# Spin's share in repeated backscattering

A 1 MeV photon is sent straight back by an electron at rest, then by another, five times in all. Panel (a) follows its energy. Panel (b) splits each lowest-order cross section in two: the scalar part belongs to an imagined spinless particle with the electron's mass and charge, and the spin part is what the real electron adds. Tendai and Mirela disagree about what happens between scatterings 1 and 2.

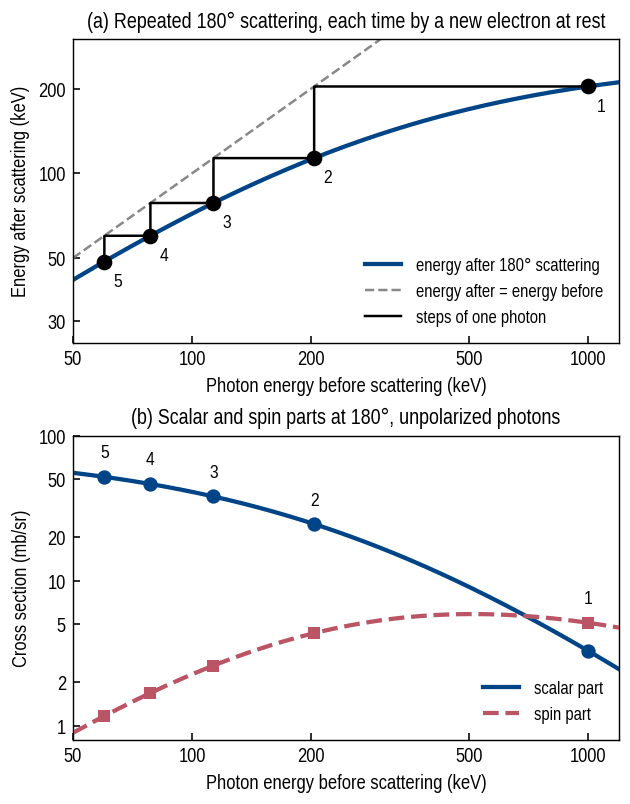

**Tendai:** Spin supplies the larger part at 1 and much the smaller at 2. So the spin part dies away as the photon loses energy.

**Mirela:** I say it hardly changes over that step, and the scalar part grows. Compare squares 1 and 2 in panel (b), then circles 1 and 2.

**Tendai:** The squares are almost level, and the circles are far apart. You're right. But why does only one part grow?

**Mirela:** Call the energy before scattering $E$ and after it $E'$. Both parts contain the recoil factor $(E'/E)^2$. In panel (a), $E'/E$ is about 0.2 at point 1 and over one half at point 2, so that factor rises steeply. The scalar part at 180° has no other energy dependence. The spin part is the scalar part times

$$R=\frac{(E-E')^2}{2EE'}.$$

From 1 to 2 the recoil factor grows about 7.5 times, while $R$ shrinks about 9 times, so the spin part drops only a little.

**Tendai:** Then panel (a) alone gives spin's share of the total, $R/(1+R)$. For scattering 1, the photon goes from 1000 to about 200 keV:

$$R\approx\frac{800^2}{2\cdot1000\cdot200}=1.6,$$

a share of about 60%.

**Mirela:** Now do scattering 2. It starts at about 200 keV; read $E'$ from the height of point 2.

**Tendai:** I get roughly 15%. The square and circle at 2 in panel (b) give the same.

**Mirela:** So one backscattering cuts spin's share to about a quarter of what it was, while the spin part itself loses less than a fifth.